# Finding the range of a force from a curvature

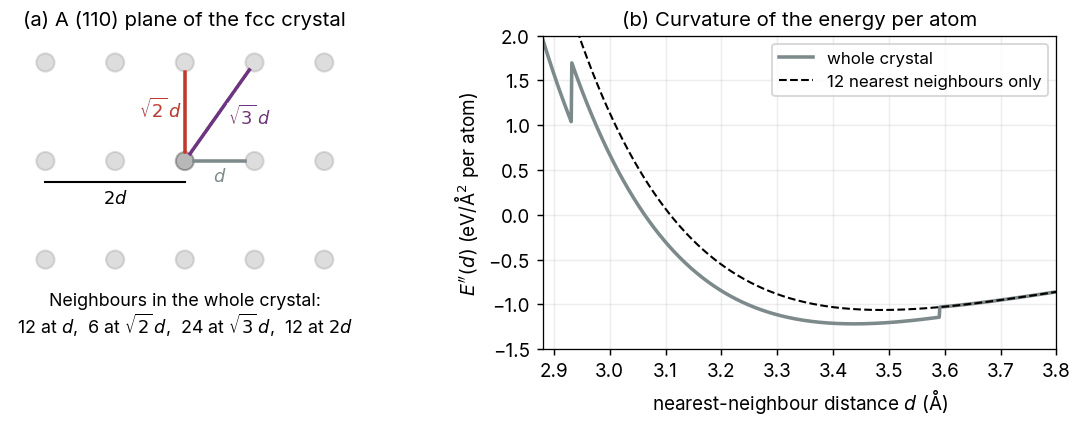

An fcc crystal of model atoms is stretched uniformly. Its energy is a sum over pairs, each contributing a Morse energy $\phi(r)$ at separation $r$. To save work, the program sets $\phi$ to zero beyond a fixed separation $r_c$. Panel (b) shows the second derivative of the energy per atom, evaluated on either side of any cut but not at the cut itself.

**Questions**

1. Determine $r_c$, and justify your choice of neighbour shell with a second, independent reading.
2. Find $\phi''$ just inside $r_c$, including its sign.

**Solution**

**1.** A shell at distance $sd$ drops out of the sum when $sd=r_c$, which leaves a step in the grey curve. To the right of the step near $d=3.59$ Å, the grey and dashed curves coincide, so only the nearest neighbours remain. The shell lost there must be the next one out, at $\sqrt2\,d$:

$$r_c\approx\sqrt2\times3.59\ \text{Å}\approx5.08\ \text{Å}.$$

The other step, near $2.93$ Å, should then belong to the shell at $\sqrt3\,d$:

$$\sqrt3\times2.93\ \text{Å}\approx5.07\ \text{Å}.$$

The two agree within reading accuracy. The shell at $2d$ would drop out at $d\approx2.54$ Å, left of the plotted range, so it contributes nothing here.

**2.** Each pair is shared by two atoms, and differentiating $\phi(sd)$ twice with respect to $d$ brings out $s^2$. A shell of $n$ atoms therefore contributes

$$\tfrac12\,n\,s^2\,\phi''(sd).$$

For the shell at $\sqrt3\,d$ the prefactor is $\tfrac12\times24\times3=36$. Its loss raises the curve by about $0.65$ eV/Å$^2$, so the lost contribution was negative:

$$\phi''(r_c^-)\approx-\frac{0.65}{36}\approx-0.018\ \text{eV/Å}^2.$$

For the shell at $\sqrt2\,d$ the prefactor is only $\tfrac12\times6\times2=6$. The same $\phi''$ then predicts a step of $6\times0.018\approx0.11$ eV/Å$^2$, in keeping with the small step on the right. Both steps record the same cut in $\phi$; the number of neighbours and the factor $s^2$ make one six times taller.

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
